# Why a small gap makes a light electron

An electron in a crystal has a wavenumber $k$, and near the bottom of a band its energy rises as $\hbar^2k^2/2m$. A sharply curved band therefore means a small effective mass $m$. The figure shows what sets this curvature at $k=0$, the point called $\Gamma$, in a tight-binding model, where electrons hop between orbitals on neighbouring atoms. Names ending in "-like" are model parameter sets.

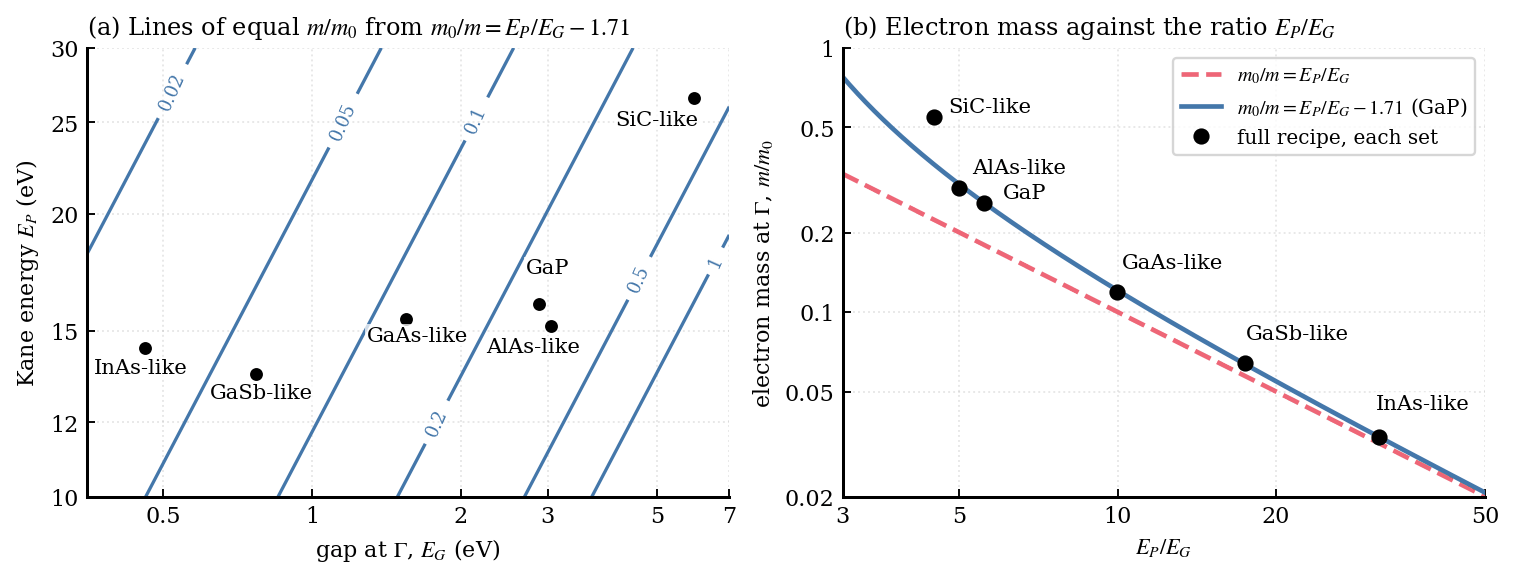

**Step 1: two levels repel.** At $\Gamma$, the conduction level lies a gap $E_G$ above the valence level, and the two do not mix. Away from $\Gamma$ they couple, with a strength proportional to $k$. Weakly coupled levels push each other apart by (coupling)²/(gap), so the conduction band gains an upward bend proportional to $k^2/E_G$. Writing the squared coupling constant as an energy $E_P$, and the free-electron mass as $m_0$, this bend alone gives

$$\frac{m_0}{m}=\frac{E_P}{E_G}.$$

This is the dashed line in (b): double the ratio and the mass halves.

**Step 2: something bends the band down.** The conduction state is an antibonding combination of s orbitals. Direct hopping between these orbitals gives it its highest energy at $\Gamma$, so without the valence band it would curve downwards. For GaP, this and a tiny contribution from a higher band subtract 1.71:

$$\frac{m_0}{m}=\frac{E_P}{E_G}-1.71.$$

Taking 1.71 from 50 hardly matters; taking it from 3 removes more than half. That is why the blue curve leaves the dashed line towards the left.

**Step 3: read the map.** In (a), equal mass means equal $E_P/E_G$, which gives parallel straight lines on logarithmic axes. The points spread much further sideways than upwards, so it is mainly the gap that carries them from one mass line to the next.

**Step 4: test the constant.** One point in (b) sits clearly off the blue curve. Read its mass, take the reciprocal, and subtract that from its ratio on the horizontal axis. You should get roughly 2.6 to 2.7: in this set, the downward bend is stronger than in GaP.

**Use it on a new case.** Suppose a material has $E_P=20$ eV, $E_G=1$ eV and the GaP constant. Then $m_0/m=20-1.71=18.29$, so $m\approx0.055\,m_0$. Now double the gap: $m_0/m=10-1.71=8.29$ and $m\approx0.121\,m_0$. The mass has *more* than doubled, because the same 1.71 is taken from a smaller number. Mark both materials in (a): each falls just to the right of a labelled line, and the two labels tell you whether your arithmetic is right.

An $E_P$ of 20 eV or more is common in work on compounds of this family. Most of the plotted sets lie lower, which makes their model masses too heavy.

Time and hardware: a run of the calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
